# Reading a gap with a ruler and a clock

An energy gap can be a length on a map or a rhythm in time. Here both come from a one-dimensional, two-wave model of GaAs–ZnSe mixtures, with the two crystals' potentials averaged in proportion to composition. The potential has an even part $E_h$ and an odd part $C$ about the bond centre. "Reversed" means that the sign of $C$ is flipped for GaAs; its mixture with ZnSe is a thought experiment.

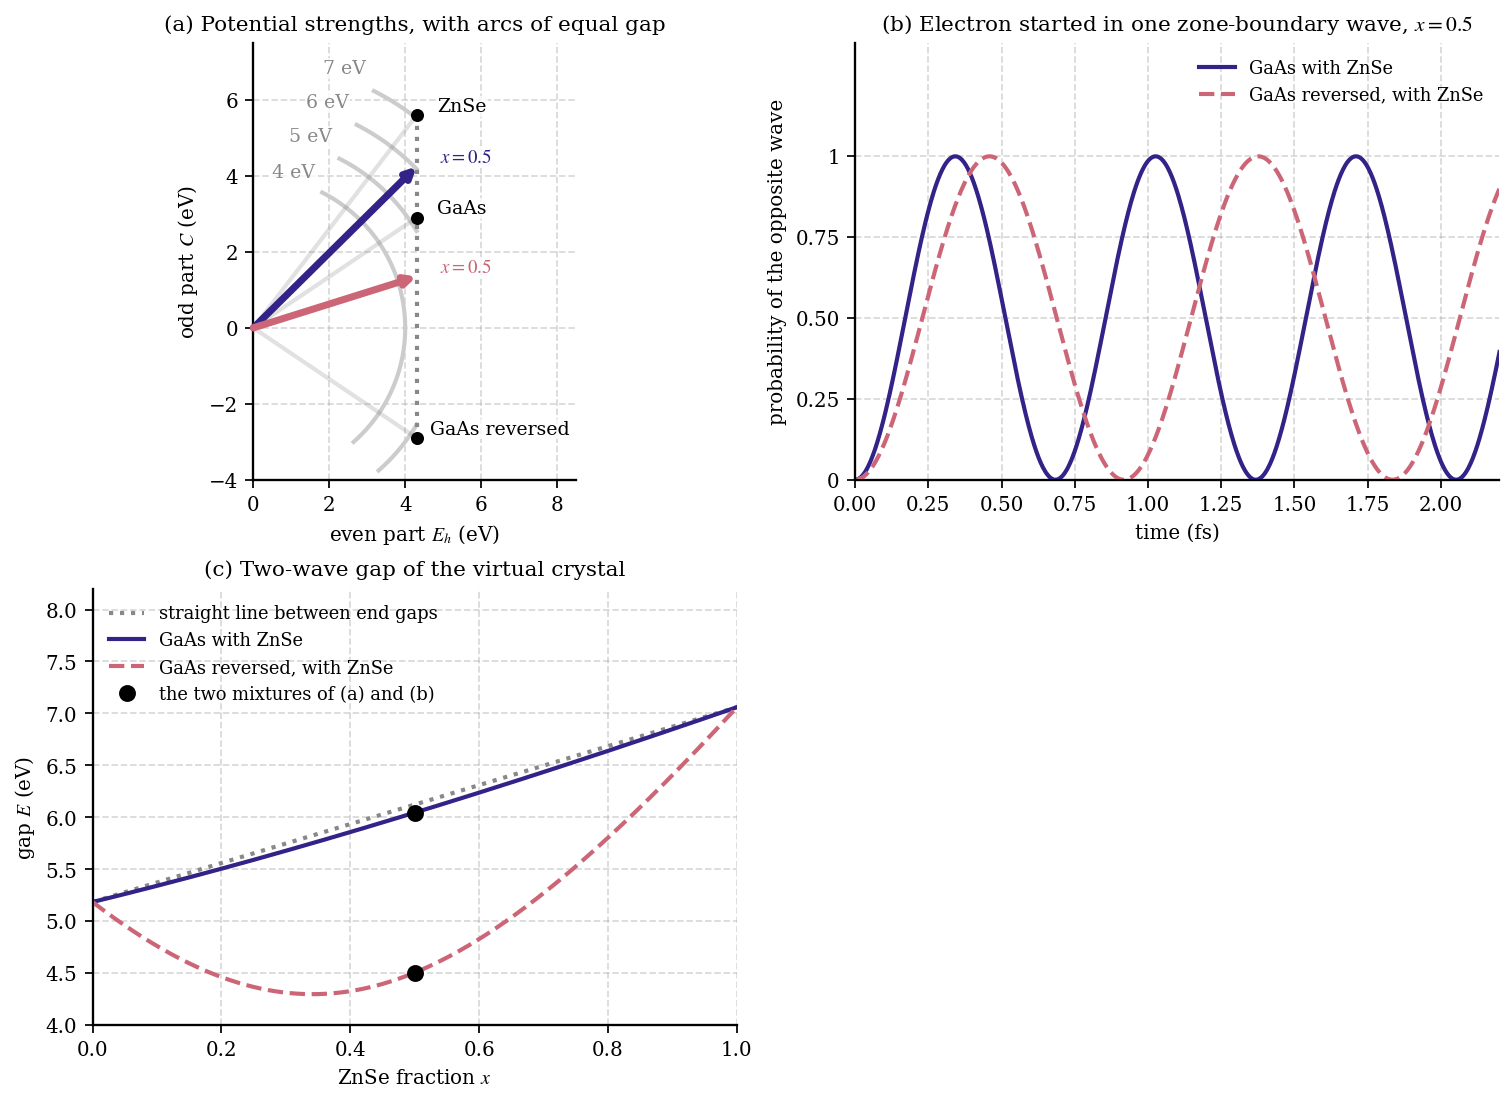

## Match the two readings

In (a), the gap is the arrow's length, $E=\sqrt{E_h^2+C^2}$. In (b), an electron starts in one travelling wave, an equal mix of two standing waves separated by $E$. Their relative phase completes a turn after

$$T=\frac{h}{E},\qquad h=4.14\ \text{eV fs}.$$

Start with the clock. The solid curve's third return to zero comes near 2.05 fs. Timing three cycles together reduces the reading error: $T\approx0.68$ fs, so $E\approx6.1$ eV. Now find the arc nearest the dark blue arrow's tip.

Then go the other way. The salmon arrow ends near $(4.3,\,1.35)$ eV, so its length is about 4.5 eV, which predicts $T\approx0.92$ fs. Check this against the first return of the dashed curve.

## Find what one gap leaves out

GaAs and its reversed version lie equally far from the origin in (a). Unmixed, they would keep identical time, and the two curves in (c) duly start together. A gap fixes an arrow's length but not its direction. Mixing with ZnSe exposes the direction, because the arrows add as vectors.

Follow the dotted path in (a) upwards from "GaAs reversed". Where it crosses $C=0$, the arrow is shortest and only $E_h$ remains. That crossing is the bottom of the dashed curve in (c), and the composition with the slowest clock: $4.14/4.3\approx0.96$ fs.

These gaps represent an average bonding–antibonding scale, so don't use this clock to infer the crystals' smaller optical edges.